Dear Marta,

The pressure step you can read when the plasma in your nitrogen source ignites gives the dissociated fraction of the gas, under premises I list first. I write the molecule as $X_2$ and the atom as $X$; for your source $X$ is nitrogen.

## Premises and conventions

1. The source is a stirred volume $V$: each neutral species has one uniform density, $n_{X_2}$ or $n_X$, and gas leaves with the densities found inside.
2. Pure $X_2$ enters at a constant rate of $Q$ molecules per unit time.
3. The outlet removes both species with the same volumetric speed $S$. A species of density $n$ leaves at the rate $Sn$, so both have the pumping time $\tau = V/S$.
4. Electron impact splits a molecule into two atoms. The frequency per molecule is $\nu = K_d n_e$, with $K_d$ uniform and $n_e$ the electron density averaged over $V$.
5. An atom is lost by wall recombination with frequency $k_w$. This counts atoms lost, and two lost atoms return one $X_2$ to the gas.
6. Other reactions, and the nuclei carried by ions, are left out of the balances.
7. The neutral gas is ideal, with one temperature $T$ that is the same with the plasma on and off. The symbol $p$ means the neutral gas pressure.

The parameters $\nu$, $k_w$ and $S$ are constants, evaluated at the operating point with the plasma on. The dissociated fraction is the share of nuclei that are free atoms:

$$f = \frac{n_X}{n_X + 2n_{X_2}} .$$

The factor 2 appears because each molecule holds two nuclei.

## The two balances

Each dissociation removes one molecule, and each atom lost at the wall gives back half a molecule. Dividing the molecule balance by $V$ gives

$$\frac{dn_{X_2}}{dt} = \frac{Q}{V} - \nu n_{X_2} + \frac{k_w}{2}n_X - \frac{n_{X_2}}{\tau}. \tag{1}$$

Each dissociation creates two atoms, so

$$\frac{dn_X}{dt} = 2\nu n_{X_2} - k_w n_X - \frac{n_X}{\tau}. \tag{2}$$

## The dissociated fraction

In the steady state the left side of (2) vanishes, and

$$2n_{X_2} = \frac{k_w + 1/\tau}{\nu}\,n_X .$$

Insert this into the definition of $f$. The density $n_X$ cancels:

$$f = \frac{1}{1 + (k_w + 1/\tau)/\nu}
= \frac{K_d n_e}{K_d n_e + k_w + 1/\tau}. \tag{3}$$

The 2 for the atoms made per dissociation has cancelled against the 2 for the nuclei held per molecule.

You can check (3) by following single nuclei. A nucleus enters bound in a molecule, becomes free with frequency $\nu$ and is bound again with frequency $k_w$. If it is still in the source at age $a$, the probability $P$ that it is free obeys

$$\frac{dP}{da} = \nu(1-P) - k_w P, \qquad P(0)=0,$$

which gives

$$P(a) = \frac{\nu}{\nu+k_w}\left[1 - e^{-(\nu+k_w)a}\right].$$

By premise 3 the pump removes nuclei with frequency $1/\tau$, whether bound or free. With steady inflow, the ages of the nuclei present therefore have the density $e^{-a/\tau}/\tau$. Averaging $P$ over these ages gives

$$\int_0^\infty \frac{e^{-a/\tau}}{\tau}P(a)\,da
= \frac{\nu}{\nu+k_w}\left[1 - \frac{1/\tau}{\nu+k_w+1/\tau}\right]
= \frac{\nu}{\nu+k_w+1/\tau},$$

in agreement with (3).

## The pressure rise

Let $M = n_X + 2n_{X_2}$ be the density of nuclei. Add twice (1) to (2). The dissociation terms cancel, as do the wall terms, because neither process creates or destroys nuclei:

$$\frac{dM}{dt} = \frac{2Q}{V} - \frac{M}{\tau}. \tag{4}$$

The steady value is $M = 2Q\tau/V = 2Q/S$, with or without plasma. From the definitions of $f$ and $M$,

$$n_X = fM, \qquad n_{X_2} = \tfrac12(1-f)M .$$

The pressure counts particles, so we need the sum

$$n_X+n_{X_2} = \tfrac12(1+f)M = (1+f)\frac{Q}{S}.$$

With the plasma off, $f=0$ and the pressure is $p_0 = Qk_BT/S$. With it on, at the same $Q$, $S$ and $T$,

$$\frac{p}{p_0} = 1+f . \tag{5}$$

Your pressure reading therefore gives $f = p/p_0-1$. Since $0<f<1$ for positive $\nu$ and $1/\tau$, the pressure stays below $2p_0$.

If the gas temperature changes from $T_0$ to $T$ on ignition while $Q$ and $S$ stay fixed, the ideal gas law gives $p/p_0=(1+f)T/T_0$. The reading must then be divided by $T/T_0$ before you subtract 1.

## What the equal pumping speed does

Suppose instead that molecules leave with speed $S$ and atoms with speed $rS$. The atom balance now contains $r/\tau$, and the same steps give

$$f_r = \frac{\nu}{\nu+k_w+r/\tau}.$$

The balance of nuclei becomes $2Q = S(2n_{X_2}+rn_X) = SM[1+(r-1)f_r]$. Hence

$$\frac{p}{p_0} = \frac{1+f_r}{1+(r-1)f_r}. \tag{6}$$

For $r=1$ this is (5). For effusion of both species through a thin aperture at one temperature, each speed is proportional to the mean thermal speed, hence to the inverse square root of the particle mass. The atom has half the mass of the molecule, so $r=\sqrt2$, and the pressure rises by less than the factor $1+f_r$. I return to $r=1$ below.

## The rise in time

Let the source be in its steady state without plasma, and let $\nu$ jump from zero to its constant value at $t=0$. Equation (4) does not contain $\nu$, so $M$ keeps its value $2Q/S$. Put $2n_{X_2}=M-n_X$ into (2):

$$\frac{dn_X}{dt} = \nu M - \Gamma n_X, \qquad \Gamma = \nu+k_w+\frac1\tau .$$

With $n_X(0)=0$ the solution is $n_X = fM(1-e^{-\Gamma t})$, where $f=\nu/\Gamma$ is the fraction in (3). The particle density is $(M+n_X)/2$, so

$$p(t) = p_0\left[1+f\left(1-e^{-\Gamma t}\right)\right]. \tag{7}$$

The step height gives $f$, and its time constant gives $1/\Gamma$. Together with the known $\tau$ they yield both unknown frequencies:

$$K_d n_e = f\,\Gamma, \qquad k_w = (1-f)\,\Gamma - \frac1\tau .$$

## Atoms delivered at the outlet

The atom flow leaving the source is

$$\Phi_X = Sn_X = SfM = 2Qf . \tag{8}$$

At fixed $Q$, $V$, $\nu$ and $k_w$, a larger $S$ shortens $\tau$ and lowers $f$. By (8) it also lowers the number of atoms delivered per second.

The atomic share of the particles is a different quantity from $f$:

$$x_X = \frac{n_X}{n_X+n_{X_2}} = \frac{2f}{1+f}.$$

## A nitrogen source in numbers

Take a model remote source for nitride epitaxy, fed with 10¹⁹ N$_2$ molecules per second at a gas temperature of 400 K. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Dissociation coefficient $K_d$ | 5 × 10⁻¹¹ cm³/s |
| Mean electron density $n_e$ | 5 × 10¹¹ cm⁻³ |
| Wall recombination frequency $k_w$ | 40 s⁻¹ |
| Source volume $V$ | 500 cm³ |
| Pumping speed $S$ | 10000 cm³/s |

The dissociation frequency is $K_dn_e$ = 25.0 s⁻¹. The pumping time is $\tau$ = 50.0 ms, so $1/\tau$ = 20.0 s⁻¹. The three frequencies add up to $\Gamma$ = 85.0 s⁻¹, and (3) gives

$f$ = 0.294.

Without plasma the pressure is $p_0$ = 5.52 Pa. With plasma it settles at $(1+f)p_0$ = 7.15 Pa, a rise by the factor 1.29. The time constant of the rise is $1/\Gamma$ = 11.8 ms, and 10 ms after ignition (7) gives 6.45 Pa.

The pressure rise (7) after ignition is plotted for the assumed $k_w$ = 40 s⁻¹, for a quarter of it and for four times it, with $K_dn_e$ = 25.0 s⁻¹, $\tau$ = 50.0 ms and $p_0$ held fixed. All three curves leave $p_0$ with the same slope, because $f\,\Gamma = K_dn_e$ does not contain $k_w$. With faster wall recombination the pressure levels off sooner and at a lower value.

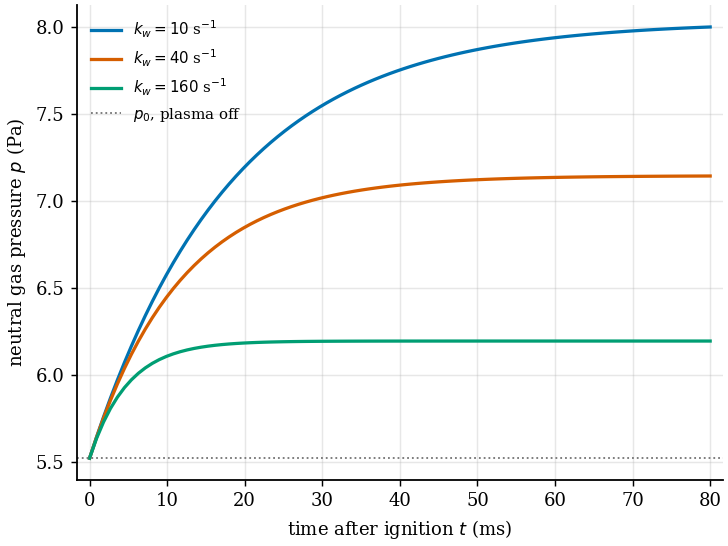

The atomic share of the particles is $x_X$ = 0.455, and the outlet delivers $\Phi_X$ = 5.88 × 10¹⁸ nitrogen atoms per second. Of the atoms produced, the fraction $k_w/(k_w+1/\tau)$ = 0.667 recombines at the wall before it can leave. In this model source the wall therefore takes more atoms than the outlet delivers.

Yours,
Henrik